Appendix: Gauge symmetry and exact results on the Nishimori line

1. Model and conventions

Consider N Ising spins S_i = ±1 on the sites of a finite graph with N_B bonds. Each bond (ij) joins two different sites. No condition is placed on the dimension, the coordination number or the presence of closed loops. The energy in zero field is

H = −J Σ_(ij) τ_ij S_i S_j, J > 0, (1)

where the sum runs over the bonds. The signs τ_ij = ±1 are quenched: they are drawn once and stay fixed while the spins are in thermal equilibrium. They are independent, with τ_ij = +1 with probability p and τ_ij = −1 with probability 1 − p, where 1/2 < p < 1.

Let k be the Boltzmann constant, T the temperature and K = J/(kT). For a fixed set of signs τ, the partition function and the thermal average of a quantity A are

Z(K,τ) = Σ_S exp(K Σ_(ij) τ_ij S_i S_j), (2)

⟨A⟩_K = Z(K,τ)⁻¹ Σ_S A exp(K Σ_(ij) τ_ij S_i S_j). (3)

Square brackets denote the average over the signs, [Q] = Σ_τ P(τ) Q(τ). The temperature and the fraction p are independent parameters at this stage.

Define K_p > 0 by

exp(−2K_p) = (1 − p)/p. (4)

The probability of one sign can then be written as exp(K_p τ_ij)/(2 cosh K_p). For τ_ij = +1 this expression equals 1/(1 + exp(−2K_p)) = p, and for τ_ij = −1 it equals 1 − p. Since the signs are independent,

P(τ) = (2 cosh K_p)^(−N_B) exp(K_p Σ_(ij) τ_ij). (5)

The mean of one sign gives tanh K_p = 2p − 1, and hence sech² K_p = 1 − (2p − 1)² = 4p(1 − p).

The Nishimori line is the curve K = K_p in the plane of p and T, that is, exp(−2J/kT) = (1 − p)/p.

2. The gauge transformation

Choose a number σ_i = ±1 for every site and set

S'_i = σ_i S_i, τ'_ij = τ_ij σ_i σ_j. (6)

Since σ_i² = 1, each bond term is unchanged:

τ'_ij S'_i S'_j = τ_ij S_i S_j. (7)

Applied twice with the same σ, the transformation restores the original variables. It is therefore a one-to-one map of the spin configurations onto themselves, and likewise of the sign configurations.

In Z(K,τ') the summation variable may be named S'. By (7) each Boltzmann factor equals the one for S and τ, and summing over S' is the same as summing over S. Thus

Z(K,τ') = Z(K,τ). (8)

The same change of variable in the numerator of a correlation function leaves the factor S'_i S'_j = σ_i σ_j S_i S_j, so that

⟨S_i S_j⟩_K(τ') = σ_i σ_j ⟨S_i S_j⟩_K(τ). (9)

The probability of the signs is not invariant. From (5),

P(τ') = (2 cosh K_p)^(−N_B) exp(K_p Σ_(ij) τ_ij σ_i σ_j). (10)

The exponential in (10) has the form of a Boltzmann factor for spins σ at coupling K_p. The next step uses this form.

3. Averages over the signs

Let Q be gauge invariant, Q(τ') = Q(τ) for every choice of σ. The sum over τ may be relabelled as a sum over τ', so

[Q] = Σ_τ P(τ') Q(τ') = Σ_τ P(τ') Q(τ). (11)

The left side does not depend on σ. Averaging the right side over all 2^N choices of σ therefore leaves the value unchanged. By (10) and (2), the sum over σ produces Z(K_p,τ):

[Q] = Σ_τ W(τ) Q(τ), W(τ) = Z(K_p,τ) / (2^N (2 cosh K_p)^(N_B)). (12)

The weights W are positive, and Q = 1 in (12) shows that they sum to one.

Now let Q change sign in the manner of a correlation function, Q(τ') = σ_i σ_j Q(τ), for a chosen pair of sites i and j. Relabelling gives [Q] = Σ_τ P(τ') σ_i σ_j Q(τ), again for every σ. Averaging over σ produces the unnormalised thermal sum of σ_i σ_j at coupling K_p, which is Z(K_p,τ) ⟨S_i S_j⟩_Kp. Hence

[Q] = Σ_τ W(τ) ⟨S_i S_j⟩_Kp Q(τ). (13)

The product ⟨S_i S_j⟩_Kp Q is gauge invariant, because the two factors σ_i σ_j multiply to one. By (12), the right side of (13) is the average of this product:

[Q] = [Q ⟨S_i S_j⟩_Kp]. (14)

Equation (14) holds at any temperature at which Q may be evaluated. The second factor belongs to the temperature at which K equals K_p.

4. The joint law of the bond variables on the line

For each bond let x_ij = τ_ij S_i S_j. The bond is satisfied if x_ij = +1 and unsatisfied if x_ij = −1. Let f(x) be any function of the N_B bond variables. By (7) its thermal average is gauge invariant, so (12) applies:

[⟨f⟩_K] = 2^(−N) (2 cosh K_p)^(−N_B) Σ_τ (Z(K_p,τ)/Z(K,τ)) Σ_S f(x) exp(K Σ_(ij) x_ij). (15)

On the line K = K_p the ratio of partition functions equals one for every τ. The two sums may then be exchanged. At fixed S, the map from τ to x multiplies each sign by the fixed factor S_i S_j, so it is one-to-one. The sum over τ becomes a sum over all x, and its value no longer depends on S. The sum over S then gives a factor 2^N, which cancels the prefactor. The result is

[⟨f⟩_K] = Σ_x f(x) Π_(ij) exp(K x_ij)/(2 cosh K), K = K_p. (16)

Under the combined thermal and disorder average, the bond variables on the line are thus independent. Each equals +1 with probability p and −1 with probability 1 − p. This holds although the spins on a graph with loops are coupled. In particular, the number of unsatisfied bonds has the binomial distribution with N_B trials and probability 1 − p.

5. The energy

Since H = −J Σ_(ij) x_ij, the mean energy requires the mean of one bond variable. From (16) this mean is

(exp(K) − exp(−K))/(2 cosh K) = tanh K. (17)

Summing over the bonds gives

[⟨H⟩_K] = −N_B J tanh K = −N_B J (2p − 1), K = K_p. (18)

The graph enters through the number of its bonds. Equation (18) holds for every finite graph. The energy per bond therefore has the same value, −J tanh K, in the limit of an infinite lattice. As a function of K along the line it is smooth for all K > 0, including at any point where the line meets a phase boundary.

6. The specific heat

For fixed signs let C = ∂⟨H⟩_K/∂T be the heat capacity of the whole system. Differentiating (3) with respect to 1/(kT) gives −(⟨H²⟩_K − ⟨H⟩_K²), and the derivative of 1/(kT) with respect to T is −1/(kT²). Therefore

kT² C = ⟨H²⟩_K − ⟨H⟩_K². (19)

The probability P(τ) does not contain T. The average [C] is thus the temperature derivative of [⟨H⟩_K] at fixed p.

On the line, (16) also gives the second moment of H. Each bond variable has x_ij² = 1 and mean tanh K, so its variance is 1 − tanh² K = sech² K. The variances of independent variables add:

[⟨H²⟩_K] − [⟨H⟩_K]² = N_B J² sech² K. (20)

Subtracting and adding [⟨H⟩_K²] on the left, and using (19), splits this total variance into two parts:

kT² [C] + ([⟨H⟩_K²] − [⟨H⟩_K]²) = N_B J² sech² K, K = K_p. (21)

The first part is the thermal fluctuation of the energy, averaged over the signs. The second part is the variance of the thermal mean energy from one set of signs to another. Both parts are non-negative, which gives the bound

kT² [C] ≤ N_B J² sech²(J/kT), K = K_p. (22)

Equation (21) also gives a bound on the sample-to-sample variance:

[⟨H⟩_K²] − [⟨H⟩_K]² ≤ N_B J² sech² K, K = K_p. (23)

In units of k, (22) reads [C]/(N_B k) ≤ K² sech² K. The right side is finite at every K > 0 and independent of the size. The averaged heat capacity per bond therefore cannot diverge with system size at any point of the line.

Equality in (22) occurs on a tree, a connected graph without loops. Starting from one site with σ = +1 and moving outward, set σ_j = σ_i τ_ij on each new bond. This makes every τ'_ij equal to +1. All sign configurations are then related by gauge transformations and have the same ⟨H⟩_K, so the second part of (21) vanishes.

On a triangle, the simplest graph with a loop, the sample-to-sample part of the variance overtakes the thermal part as p approaches 1. The figure shows both parts of (21) and their sum for this graph of three sites and three bonds, divided by N_B J² and followed along the line K = K_p. Near p = 1/2 almost the whole variance is thermal, so the bound (22) is nearly reached there in spite of the loop.

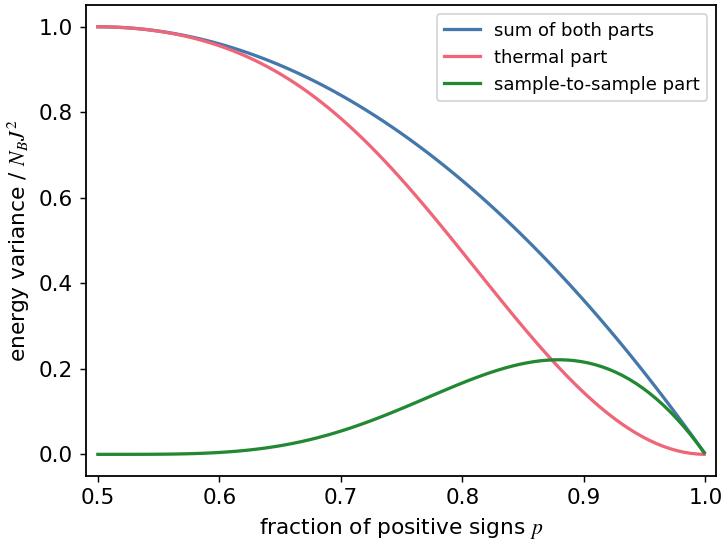

The bound has a second reading. Let E(T) = −N_B J tanh(J/kT) be the energy (18) followed along the line, where p changes together with T. Its derivative is

dE/dT = (N_B J²/(kT²)) sech²(J/kT), (24)

which is the upper bound on [C] in (22). For a finite graph [⟨H⟩_K] is a polynomial in p and smooth in T > 0, so the chain rule gives

dE/dT = [C] + (∂[⟨H⟩_K]/∂p)(dp/dT). (25)

By (22) the last term is non-negative. Along the line p = 1/(1 + exp(−2J/kT)), which falls as T rises, so dp/dT < 0. Hence ∂[⟨H⟩_K]/∂p ≤ 0 on the line: at fixed temperature, a small increase of the ferromagnetic fraction does not raise the mean energy to first order.

7. Correlation functions

Let r be an odd positive integer. By (9) the power ⟨S_i S_j⟩_K^r acquires the factor (σ_i σ_j)^r = σ_i σ_j, so it may be inserted for Q in (14):

[⟨S_i S_j⟩_K^r] = [⟨S_i S_j⟩_K^r ⟨S_i S_j⟩_Kp]. (26)

On the line the two thermal averages coincide. Every odd moment then equals the next even moment, and r = 1 gives

[⟨S_i S_j⟩_K] = [⟨S_i S_j⟩_K²], K = K_p. (27)

The left side measures ferromagnetic correlation. The right side measures correlation irrespective of its sign, and it shows that the averaged correlation on the line is non-negative for every pair of sites.

Away from the line, (26) with r = 1 still relates a correlation to its value on the line at the same p. The Cauchy–Schwarz inequality for the average over the signs gives

[⟨S_i S_j⟩_K]² ≤ [⟨S_i S_j⟩_K²] [⟨S_i S_j⟩_Kp²]. (28)

The first factor on the right is at most one, and the second equals [⟨S_i S_j⟩_Kp] by (27). Thus

[⟨S_i S_j⟩_K]² ≤ [⟨S_i S_j⟩_Kp] for every K > 0. (29)

8. Magnetisation and spin-glass order parameter

On a finite graph in zero field, reversing all spins leaves H unchanged, and therefore ⟨S_i⟩_K = 0. To define the order parameters, take a finite box of the lattice and fix the spins on its boundary sites to +1. The bonds that join the interior to the boundary have the same sign distribution as the others. Denote the thermal average under this condition by ⟨…⟩_K,+ and let 0 be the central site. For the given box define

m(K) = [⟨S_0⟩_K,+], q(K) = [⟨S_0⟩_K,+²]. (30)

The gauge transformation is now restricted to σ_i = +1 on the boundary, which keeps the boundary condition. With N counting the interior spins, the steps from (6) to (14) carry over. The sum over the interior σ produces the partition function with fixed boundary spins. The quantity ⟨S_0⟩_K,+ acquires the single factor σ_0, which takes the place of σ_i σ_j. The counterpart of (14) is

[⟨S_0⟩_K,+] = [⟨S_0⟩_K,+ ⟨S_0⟩_Kp,+]. (31)

Setting K = K_p gives, for every size of the box,

m(K_p) = q(K_p). (32)

If m tends to a limit as the box grows, q tends to the same limit. A spin-glass phase, defined by m = 0 and q > 0 in this limit, therefore cannot occur on the line.

Applying the Cauchy–Schwarz inequality to (31), as in (28), gives

m(K)² ≤ q(K) q(K_p) ≤ m(K_p), (33)

where the last step uses q(K) ≤ 1 and (32). If the magnetisation on the line vanishes in the infinite-box limit at some p, it then vanishes at every temperature T > 0 for the same p. Ferromagnetic order in the sense of (30) is thus possible at a given p only if it is present on the line at that p.

9. Illustration: the simple cubic lattice

Take a simple cubic lattice of L × L × L sites with periodic boundaries and L = 20. Each site has six neighbours and each bond belongs to two sites, so N_B = 3N with N = L³. Let the multicritical point, where the paramagnetic, ferromagnetic and spin-glass phases meet, lie on the Nishimori line at the assumed fraction p = 0.767. The numbers below follow from this p and from the lattice size.

Equation (4) gives the coupling and the temperature:

K = (1/2) ln(p/(1 − p)) = 0.596, kT/J = 1/K = 1.68.

The mean bond variable is tanh K = 2p − 1 = 0.534, and the mean fraction of unsatisfied bonds is 1 − p = 0.233. With three bonds per site, (18) gives the energy per site:

[⟨H⟩]/(N J) = −3 tanh K = −1.60.

The bound (22), divided by N k²T², limits the averaged heat capacity per site:

[C]/(N k) ≤ 3K² sech² K = 0.761.

For the sample-to-sample fluctuation, take the square root of (23) and divide by the magnitude of the mean energy (18). The standard deviation of ⟨H⟩ over the sign configurations, relative to that magnitude, is at most

sech K/(√N_B tanh K) = 1.02 %

for the N_B = 24000 bonds of this lattice.